# Length of the velocity-saturated region in a p-channel transistor: response to four changes

**Question.** A model p-channel transistor has a high saturation field and is biased beyond saturation. I change one condition at a time: saturation field, drain voltage, oxide thickness, gate overdrive. Does the velocity-saturated region lengthen or shorten, and by how much?

## Conventions and baseline

I write all voltages, fields and charges as magnitudes. The channel potential $V$ is measured from the source, and $y$ runs from the saturation point towards the drain. The field along the channel is $E=dV/dy$.

- Conditions: drain voltage $V_{DS}$ = 1.5 V, gate overdrive $V_{ov}$ = 0.6 V, oxide thickness $t_{ox}$ = 2 nm.
- Assumed model parameters: saturation field $E_{sat}$ = 1.5 × 10⁵ V/cm, semiconductor-to-oxide permittivity ratio $\varepsilon_s/\varepsilon_{ox}$ = 3, depth of the current-carrying layer $d$ = 24 nm, length $L_g$ = 100 nm from source to saturation point.

I hold $L_g$ fixed in every comparison, so the total channel length is $L_g+\Delta L$.

## The result I need

I take the hole velocity as $\mu E/(1+E/E_{sat})$ up to $E_{sat}$, and as the constant $\mu E_{sat}/2$ above it. The depletion charge is independent of $y$. In the gradual part, the mobile charge per area is $C_{ox}(V_{ov}-V)$, with $C_{ox}=\varepsilon_{ox}/t_{ox}$. Integrating the current from the source to the saturation point and equating it to the current at that point gives

$$\frac{(V_{ov}-V_{Dsat})(E_{sat}L_g+V_{Dsat})}{2}=V_{ov}V_{Dsat}-\frac{V_{Dsat}^2}{2},$$

$$V_{Dsat}=\frac{E_{sat}L_g\,V_{ov}}{E_{sat}L_g+V_{ov}}.$$

Beyond this point the velocity is constant, so current continuity fixes the mobile charge at $C_{ox}(V_{ov}-V_{Dsat})$. I apply Gauss's law to a slice of depth $d$, with $E$ uniform over the depth and no field through the lower face:

$$\varepsilon_s d\,\frac{d^2V}{dy^2}=C_{ox}(V-V_{Dsat}),\qquad l^2=\frac{\varepsilon_s}{\varepsilon_{ox}}\,t_{ox}d .$$

With $V=V_{Dsat}$ and $E=E_{sat}$ at $y=0$, the solution is $V-V_{Dsat}=lE_{sat}\sinh(y/l)$. Let $X=V_{DS}-V_{Dsat}$ be the excess drain voltage. Setting $V=V_{DS}$ at $y=\Delta L$ gives

$$\Delta L=l\,\operatorname{arcsinh}\frac{X}{lE_{sat}},\qquad E_m=\sqrt{E_{sat}^2+X^2/l^2},$$

where $E_m$ is the peak field, reached at the drain end. When $E_m\gg E_{sat}$, the ratio $X/(lE_{sat})$ is large and $\Delta L$ approaches $l\ln[2X/(lE_{sat})]$, which is logarithmic in the excess voltage.

For the baseline I get $l$ = 12 nm, $V_{Dsat}$ = 0.429 V, $X$ = 1.07 V, $E_m$ = 9.05 × 10⁵ V/cm and $\Delta L$ = 29.8 nm.

## Predictions by reasoning

With $s=\Delta L/l$, three slopes do the work:

$$\left.\frac{\partial\Delta L}{\partial X}\right|_{E_{sat},l}=\frac1{E_m},\qquad \left.\frac{\partial\Delta L}{\partial\ln E_{sat}}\right|_{X,l}=-l\tanh s,\qquad \left.\frac{\partial\ln\Delta L}{\partial\ln l}\right|_{X,E_{sat}}=1-\frac{\tanh s}{s}.$$

**A. Lower the saturation field to an assumed 5 × 10⁴ V/cm.** The region must lengthen, for two reasons. The field starts from a lower value, so more distance is needed to build up the same voltage. Also, $V_{Dsat}$ falls, which leaves a larger excess $X$.

Let $k$ be the factor by which $E_{sat}$ falls, here 3. At fixed $X$ the slope lies between $l\tanh s_0$ and $l$ in magnitude, where $s_0$ is the baseline value, because $s$ grows along the way. The first contribution therefore lies between $l\tanh s_0\ln k$ and $l\ln k$. The second is positive and smaller than $l\,\delta V/X$, where $\delta V$ is the drop in $V_{Dsat}$ and $X$ is the baseline excess, because $1/E_m<l/X$ and the excess grows during the change. I expect a gain between 13.0 and 14.9 nm.

**B. Raise the drain voltage to 2.0 V.** The region lengthens. Added voltage is taken up at the drain end, where the field is $E_m$, so each small step $dV_{DS}$ adds a length $dV_{DS}/E_m$. The peak field rises during the change, so the gain lies between the voltage step divided by the final peak field and the step divided by the initial one: between 3.79 and 5.52 nm.

**C. Thin the oxide to 1 nm.** I keep the overdrive fixed by readjusting the gate voltage, so $V_{Dsat}$ and $X$ do not move. A smaller $l$ shortens the region through the prefactor and lengthens it through the arcsinh. The prefactor wins, because $\tanh s<s$ makes the logarithmic slope positive.

That slope is 0.603 at the baseline, and $l\propto\sqrt{t_{ox}}$. As $l$ falls, $s$ grows and the slope rises, but it stays below 1. The new length must therefore lie between 21.1 nm, the value for strict proportionality to $l$, and 24.2 nm, the value for the baseline slope.

**D. Raise the gate overdrive to 0.9 V.** The saturation voltage rises, the excess falls and the region shortens. The rise in $V_{Dsat}$ is 0.134 V. Divided by the initial and final peak fields, it gives a loss between 1.48 and 1.68 nm.

## Calculation

I now put each changed condition into the full expressions, starting from the same baseline each time.

| Change | $V_{Dsat}$ (V) | $l$ (nm) | $\Delta L$ (nm) | Shift from baseline (nm) |
|---|---:|---:|---:|---:|
| Baseline | 0.429 | 12 | 29.8 | 0 |
| A: lower $E_{sat}$ | 0.273 | 12 | 44.5 | 14.7 |
| B: higher $V_{DS}$ | 0.429 | 12 | 34.4 | 4.55 |
| C: thinner oxide | 0.429 | 8.49 | 24.0 | −5.82 |
| D: higher overdrive | 0.562 | 12 | 28.2 | −1.58 |

All four signs agree with the reasoning, and all four sizes fall inside the predicted intervals. The lower saturation field gives the largest shift of the four.

To compare the four changes, I plot the full expression for $\Delta L$ against $E_{sat}$, with the baseline values $V_{DS}$ = 1.5 V, $V_{ov}$ = 0.6 V and $t_{ox}$ = 2 nm except for the one condition changed on each of the other curves; $L_g$, $d$ and the permittivity ratio stay fixed. Change A follows the baseline curve from the marked baseline field to the lower one, while changes B, C and D are the vertical steps between curves at the baseline field. Every curve falls as $E_{sat}$ rises, and the step along the baseline curve is larger than any of the three steps between curves.

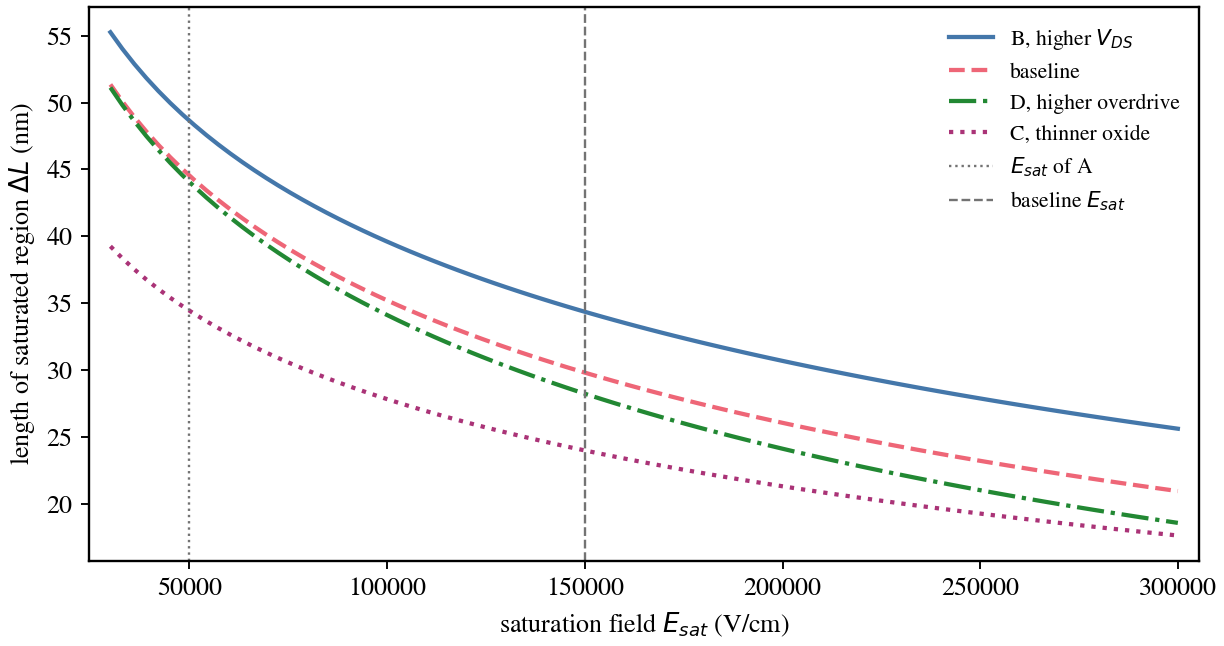

I can split change A to see which of its two causes matters more. With $V_{Dsat}$ held at its baseline value, the gain is 13.1 nm. Letting $V_{Dsat}$ follow adds 1.63 nm. The direct effect of the lower starting field is the larger part.

The split also gives an equivalence. At fixed $l$, the length depends on $X/E_{sat}$ alone, so dividing $E_{sat}$ by $k$ at fixed $V_{Dsat}$ acts like multiplying $X$ by $k$. To obtain the direct part of change A with the drain voltage instead, I would have to raise $V_{DS}$ from 1.5 V to 3.64 V.

**Answer.** For this model p-channel transistor, the saturated region lengthens when the saturation field is lowered or the drain voltage is raised. It shortens when the oxide is thinned at fixed overdrive or the overdrive is raised. Conversely, going from the lower saturation field of change A back to the higher baseline field shortens the region by 14.7 nm at the same drain voltage, overdrive, $l$ and $L_g$.